The chiral energy current of a Weyl node and its T² term

CONVENTIONS AND STATEMENT

Chirality and charge. A Weyl node is the two-band Hamiltonian

H = χv σ·P,  P = −iħ∇ − qA.

Here σ stands for the Pauli matrices, v > 0 is the velocity, χ = ±1 is the chirality, and q is the signed charge, so q = −e for electrons. The magnetic field ∇×A is uniform and points along +z with magnitude B. The energy ε and the chemical potential μ are measured from the node. With θ = k_BT and ξ = (ε − μ)/θ the occupation is f = 1/(e^ξ + 1), and f′ means ∂f/∂ε. One combination recurs, and it has the sign of q:

b = qB/(4π²ħ²).

The filled sea. The spectrum has no lower bound, so currents are counted from a reference state f₀, equal to 1 for ε < 0 and to 0 for ε > 0. Write J[g] for the sum, per unit volume, of the z velocity of each state times a weight g(ε). The particle current J_N has g = f − f₀, and the energy current J_E has g = ε(f − f₀). Both weights decay exponentially at large |ε|.

What is to be shown. One node carries, along z,

J_N = χbμ,  (1)

J_E = χ(qB/ħ²)[μ²/(8π²) + (k_BT)²/24].  (2)

For electrons the energy current of the node χ = +1 therefore runs against the field. Two nodes of opposite chirality at the same energy carry cancelling currents if they share μ and T. A net current needs an imbalance between them.

ROUTE A: COUNTING LANDAU LEVELS

Where the sign of the charge enters. The transverse momenta obey [P_x, P_y] = iqħB. Let η be the sign of q and define

a = (P_x + iηP_y)/√(2|q|ħB),  ε₁ = v√(2|q|ħB).

Then [a, a†] = 1, and a†a has eigenstates |n⟩ with n = 0, 1, 2, … . Let k be the wave number along z, and order the spinor components as σ_z = η first, σ_z = −η second. The entries of the Hamiltonian become

H₁₁ = χηħvk,  H₁₂ = χε₁a†,  H₂₁ = χε₁a,  H₂₂ = −χηħvk.

Why one branch has no partner. For n ≥ 1 the states (|n⟩, 0) and (0, |n − 1⟩) form a closed 2 × 2 block with off-diagonal element χε₁√n. The state (|0⟩, 0) is coupled to nothing, because a|0⟩ = 0. The spectrum is

ε = ±√(ħ²v²k² + nε₁²) for n ≥ 1,  ε = χηħvk for n = 0.  (3)

At each k every branch holds one state per flux quantum, that is |q|B/(2πħ) states per unit area.

Why the velocity drops out. A branch has dk/(2π) states per unit length, and each moves with velocity (1/ħ)dε/dk. Its contribution to J[g] is

(|q|B/(2πħ)) ∫ (dk/(2πħ)) (dε/dk) g(ε) = |b| ∫ g(ε) dε,

where the last integral runs from the energy at k = −∞ to the energy at k = +∞. A branch with n ≥ 1 starts and ends at the same infinity, so it contributes zero. The branch n = 0 runs through all energies once, upward if χη = +1 and downward if χη = −1. Since η|b| = b,

J[g] = χb ∫ g(ε) dε,  (4)

with the integral taken from −∞ to +∞.

Why no low-temperature expansion is needed. Split f − f₀ into two parts. The first is the sharp step at μ minus the sharp step at 0. Its integral is μ, and its integral with the factor ε is μ²/2, for either sign of μ. The second is f minus the sharp step at μ, which equals sign(ξ)/(e^|ξ| + 1) and is odd in ξ. Its plain integral vanishes. With the factor ε = μ + θξ it gives

2θ² ∫₀^∞ ξ dξ/(e^ξ + 1) = 2θ²(1 − 1/2² + 1/3² − …) = π²θ²/6.

The series comes from expanding the Fermi function in powers of e^(−ξ), and its sum is π²/12. Equation (4) now gives

J_N = χbμ,  J_E = χb(μ²/2 + π²θ²/6).

Inserting b turns these into (1) and (2).

What an electric field does to the branches. Add a field E along z and work to first order in it, so that a state stays on its branch and obeys ħ dk/dt = qE. At each point where a branch crosses a given energy, states pass that energy at the rate |b|qE per unit volume, counted upward where dε/dk > 0 and with the opposite sign where dε/dk < 0. The two crossings of a branch with n ≥ 1 cancel. The branch n = 0 leaves the upward flow

Γ = χbqE,  (5)

which is the same at every energy.

ROUTE B: WAVE PACKETS AND BERRY FLUX

The sign of the monopole. Now k is a three-dimensional wave vector, of length k and direction k̂. Without a field the bands are ε₀ = λħvk with λ = ±1, and the spin points along χλk̂. Define the Berry connection of the spinor ψ as 𝒜 = i⟨ψ|∇_kψ⟩ and the curvature as Ω = ∇_k × 𝒜. For spin along k̂, with polar angle γ and azimuth φ, the spinor is (cos(γ/2), e^(iφ) sin(γ/2)). Its connection is azimuthal and equals −sin²(γ/2)/(k sin γ), whose curl is −k̂/(2k²). The opposite spin has the opposite curvature, so

Ω = −χλk̂/(2k²).

Orient each surface of constant energy along the group velocity, which is outward in the upper band and inward in the lower one. In both bands the flux is then

∮ Ω·dS = −2πχ.  (6)

The energy of a packet. To first order in the field a packet has the energy ε = ε₀ − m·B, with the orbital moment

m = (iq/(2ħ)) ⟨∇_kψ| × (H − ε₀) |∇_kψ⟩.

The operator H − ε₀ is zero on the band itself and −2ε₀ on the other band. The curvature is Ω = i⟨∇_kψ| × |∇_kψ⟩, to which the band itself contributes nothing. Hence m = −qε₀Ω/ħ = χqv k̂/(2k).

Untangling the equations of motion. With V = ∇_kε/ħ the wave-packet equations are

dr/dt = V − (dk/dt) × Ω,  ħ dk/dt = qE + q(dr/dt) × B.

Substitute each into the other and expand the double cross products. With D = 1 − (q/ħ)B·Ω the result is

D dr/dt = V − (q/ħ)E × Ω − (q/ħ)(V·Ω)B,  (7)

Dħ dk/dt = qE + qV × B − (q²/ħ)(E·B)Ω.  (8)

The density of states that this flow conserves is D d³k/(2π)³, so the factor D on the left is the one that a current needs. In a uniform state the magnetisation current, being a curl, vanishes. At E = 0 the current is therefore the z component of

Σ_λ ∫ (d³k/(2π)³) [V − (q/ħ)(V·Ω)B] g(ε).

Why the orbital moment leaves no trace. In each band let G be the antiderivative of g that vanishes far from the node. The first term in the bracket gives Vg(ε) = ∇_kG(ε)/ħ, a gradient. To first order in the field G(ε) = G(ε₀) − g(ε₀)m·B. The volume integral becomes a surface integral at infinity, which is zero, and one over a small sphere of radius k₀ around the node. On that sphere the isotropic part G(ε₀) integrates to zero. Since g is bounded and |m| is proportional to 1/k₀, the remainder grows at most as 1/k₀. The area shrinks as k₀², so the integral vanishes as k₀ → 0. The moment has to be kept in both the velocity and the weight for this argument to hold, since otherwise the product is no gradient.

What the Berry term gives. The second term is already of first order in B, so ε₀ may stand for ε in it. Slice k space into surfaces of constant energy, d³k = dS dε/(ħ|V|). The factor |V| cancels, and (6) gives

J[g] = −(qB/ħ²)(1/(2π)³) ∫ dε g(ε) ∮ Ω·dS = χb ∫ g(ε) dε.

The upper band supplies the positive energies and the lower band the negative ones. This is (4), obtained without any Landau level.

The energy integral by a contour. Integrate by parts. The step in f₀ sits at ε = 0, where the factors ε and ε²/2 vanish, so it adds nothing:

J_N = χb⟨ε⟩,  J_E = χb⟨ε²⟩/2.

The brackets denote the average with the normalised weight −f′dε = dξ/(4 cosh²(ξ/2)). All its moments follow from W(p) = ⟨e^(ipξ)⟩. Shifting ξ by 2πi multiplies the integrand of W by e^(−2πp). The strip between the two lines contains one double pole, at ξ = iπ, with residue −ip e^(−πp). The residue theorem gives (1 − e^(−2πp))W = 2πp e^(−πp), that is

W(p) = πp/sinh(πp) = 1 − π²p²/6 + 7π⁴p⁴/360 − … .

The odd moments of ξ vanish, and

⟨ξ²⟩ = π²/3,  ⟨ξ⁴⟩ = 7π⁴/15.  (9)

Thus ⟨ε⟩ = μ and ⟨ε²⟩ = μ² + π²θ²/3, which gives (1) and (2) a second time.

The same pumping from the Berry flux. The upward flow of states through a surface of constant energy is ∮ D(dk/dt)·dS/(2π)³. In (8) the constant vector qE has no flux through a closed surface, and V × B is tangent to the surface. For E along z the last term, with (6), gives χq²EB/(4π²ħ²). This is (5).

THE NUMBER 1/24

Which anomaly coefficient is meant. Take a closed four-dimensional Riemannian spin manifold with a U(1) gauge field. By the Atiyah–Singer theorem, the number of right-handed minus left-handed zero modes of the Dirac operator is the integral of the four-form part of

e^Y ∏ (X_j/2)/sinh(X_j/2),  j = 1, 2.  (10)

Here Y is the first Chern form of the gauge field. The X_j are the roots of the Riemann curvature form, normalised so that p₁ = X₁² + X₂² is the first Pontryagin form. The four-form part is the term of second order,

Y²/2 − p₁/24.

This density measures the non-conservation of the particle number of a Weyl fermion, with a sign set by χ. Its first term is the chiral anomaly, and its second is the mixed axial-gravitational anomaly.

Why the two coefficients agree. From W, the generating function of the energy moments is

⟨e^(iεt)⟩ = e^(iμt) πθt/sinh(πθt).

This is the function (10) at Y = iμt, X₁ = 2πθt and X₂ = 0. Comparing the terms in t² gives ⟨ε²⟩/2 = μ²/2 + (2πθ)²/24, and so

J_E = χ(qB/(4π²ħ²)) [μ²/2 + (2πθ)²/24].

The factor (2π)² cancels against the 4π² in front. The 1/24 of (2) is thus the 1/24 that multiplies p₁, and the μ² term carries the 1/2 that multiplies Y². The statement is an equality of coefficients: both routes were carried out in flat space.

FROM THE CURRENT TO THE CONDUCTIVITIES

The premises. Take two nodes, χ = ±1, at the same energy and with the same v, and let μ ≠ 0. Scattering within a node keeps it in local equilibrium at its own chemical potential and temperature. Scattering between the nodes relaxes the deviations of particle density N and energy density U from the two-node mean, with one constant time τ. The electric field and the gradients lie along B and are treated to first order.

What a temperature gradient pumps. By (5), occupied states cross the energy ε at the rate Γf, so they accumulate at the rate −Γf′ per unit energy. Integration with the weights 1 and ε gives, before relaxation is added,

∂N/∂t + ∂J_N/∂z = χbqE,  ∂U/∂t + ∂J_E/∂z = χbqEμ.

Let s be the entropy density in units of k_B, so that θ ds = dU − μ dN. Define the electrochemical field E* by qE* = qE − ∂μ/∂z. Inserting (1) and (2) gives

∂N/∂t = χbqE*,  ∂s/∂t = −χb(π²/3) ∂θ/∂z.  (11)

The μ² term of (2) has cancelled from the second equation. The entropy transfer between the nodes comes from the T² term.

The steady state. Collect the forces in the column F = (qE*, −∂θ/∂z), and let K be the diagonal matrix with entries 1 and π²/3. Balancing (11) against relaxation gives (δN, δs) = χbτKF for each node.

From densities to potentials. A change of μ and θ changes the occupation by δf = −f′(δμ + ξδθ). Hence (δN, δs) = C(δμ, δθ), where the entries of C are the averages of ν, νξ and νξ², and ν(ε) = ε²/(2π²ħ³v³) is the density of states of one node. The zero-field ν suffices at order B², because the pumping and the current each supply one factor b. With ζ = πθ/μ and the moments (9),

C₁₁ = ν(μ)(1 + ζ²/3),
C₁₂ = C₂₁ = ν(μ) 2πζ/3,
C₂₂ = ν(μ)(π²/3)(1 + 7ζ²/5).

The determinant is ν(μ)²(π²/3)Δ, with

Δ = 1 + 2ζ²/5 + 7ζ⁴/15.

Why the response is even in B. By (1) and (2), the deviations change the particle current of a node by χbδμ and its heat current δJ_E − μδJ_N by χb(π²/3)θδθ. The deviations are themselves proportional to χb, so the two nodes add. The total particle current and the total heat current divided by θ form the column

2b²τ KC⁻¹K F.  (12)

Define the coefficients through the electric current j = δσE* − δα ∂T/∂z and the heat current j_Q = TδαE* − δκ ∂T/∂z. The same δα appears in both because the matrix in (12) is symmetric. Inverting C gives

δσ = σ₀(1 + 7ζ²/5)/Δ,
δα = −(k_B/q)(2πζ/3)σ₀/Δ,
δκ = L₀Tσ₀(1 + ζ²/3)/Δ,  (13)

where L₀ = π²k_B²/(3q²) and

σ₀ = 2q²b²τ/ν(μ) = q⁴v³τB²/(4π²ħμ²).

All three grow as B². The entry π²/3 of K, which is the T² term of (2), enters δα once and δκ twice.

Where the Mott and Wiedemann–Franz laws come in. At fixed τ we have ∂σ₀/∂μ = −2σ₀/μ. Equations (13) can therefore be rewritten as

δα = (π²k_B²T/(3q))(∂σ₀/∂μ)/Δ,
δκ/(Tδσ) = L₀(1 + ζ²/3)/(1 + 7ζ²/5).

For k_BT ≪ |μ| the parameter ζ tends to zero, Δ tends to 1 and δσ tends to σ₀. The first line is then the Mott law and the second the Wiedemann–Franz law, each with relative corrections of order ζ². The coefficient δκ refers to E* = 0. At zero current in this channel it is replaced by δκ − Tδα²/δσ = L₀Tσ₀/(1 + 7ζ²/5), which has the same limit.

Why the thermopower can change sign. Add an ordinary conduction channel, assumed independent of B, with a constant transport time τ_tr. In the relaxation-time approximation each state contributes with the mean squared velocity v²/3 along z, so the two nodes add (2v²τ_tr/3)CF to (12). Put σ_D = 2q²v²τ_tr ν(μ)/3 and

r = σ₀/σ_D = (B/B₀)²,  B₀ = (2μ²/(|q|ħv²)) √(τ_tr/(3τ)).

The thermopower S is the total thermoelectric coefficient divided by the total conductivity:

S = (k_B/q)(2πζ/3)(Δ − r)/[(1 + ζ²/3)Δ + r(1 + 7ζ²/5)].  (14)

For small ζ this reduces to S(B)/S(0) = (1 − r)/(1 + r). The two channels pull in opposite directions because σ_D grows as μ² while σ₀ falls as 1/μ². By (14) the thermopower vanishes at B = B₀√Δ.

Numbers for a model semimetal. Take electrons with the assumed parameters v = 3 × 10⁵ m/s, μ = 50 meV, τ = 10 ps and τ_tr = 0.1 ps. At T = 30 K and B = 2 T one has ζ = 0.162 and r = 0.168. Each node carries an energy current of magnitude 2.36 × 10⁷ W/m², of which the T² term supplies 2.06 × 10⁵ W/m². Equations (13) give

δσ = 2730 S/m,
δα = 0.0772 A/(m K),
δκ = 0.00195 W/(m K),

and δκ/(L₀Tδσ) = 0.973. The field changes the thermopower from −29.1 μV/K to −20.7 μV/K, and (14) passes through zero at 4.90 T. These values belong to the model.

How does temperature move the field at which the thermopower changes sign? The plot shows (14) against B at T = 30 K, 100 K and 200 K, with v, μ, τ and τ_tr held at the values above. Each curve starts negative and crosses zero at B₀√Δ, which lies close to B₀ = 4.87 T at the lowest temperature and moves to higher fields as ζ grows.

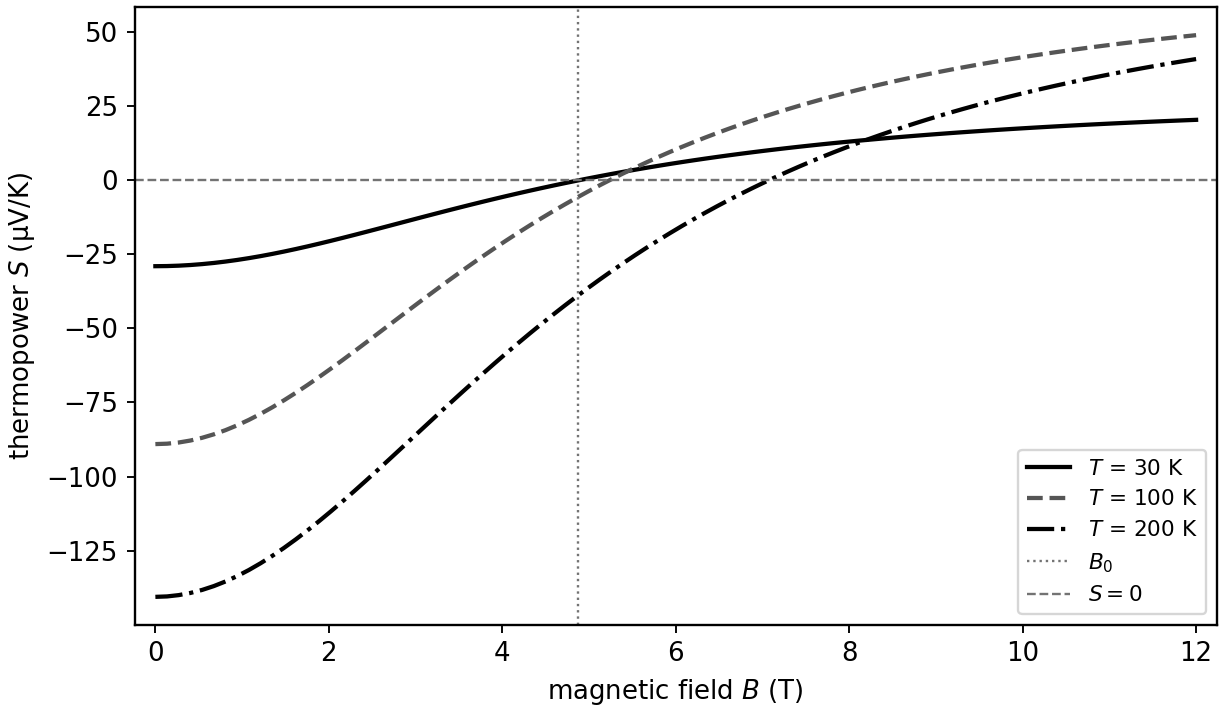

WHAT EACH ROUTE ASSUMES

Route A. It takes independent particles with the linear Hamiltonian H, coupled to the field through A alone, and an occupation that depends on energy alone. It makes no expansion in B or in θ/μ. For this Hamiltonian, (1) and (2) therefore hold at any field, including fields at which ε₁ exceeds both |μ| and θ. The step to (4) uses the end points of each branch and the number of states per unit area, so a deformation of the branches that keeps these keeps the result.

Route B. It takes the wave-packet equations, the orbital moment and the density factor D to first order in B. The integrand is expanded at fixed k, and the sphere around the node is shrunk afterwards. The route thus yields the term linear in B, and it is Route A that shows this term to be the whole current for H. The Berry term needs closed surfaces of constant energy with the flux (6). Since Ω has no divergence away from the node, Gauss's theorem preserves that flux when the surfaces are deformed around it, so this term is unchanged for an anisotropic cone.

Both routes. They share the reference state f₀, the choice of the node as the zero of energy, and a Fermi distribution within the node. The conductivities (13) require in addition local equilibrium in each node, one constant time τ for both particle and energy exchange, linear response, and order B². The Mott and Wiedemann–Franz forms require k_BT ≪ |μ| as well, and the thermopower (14) rests on the assumed field-independent channel.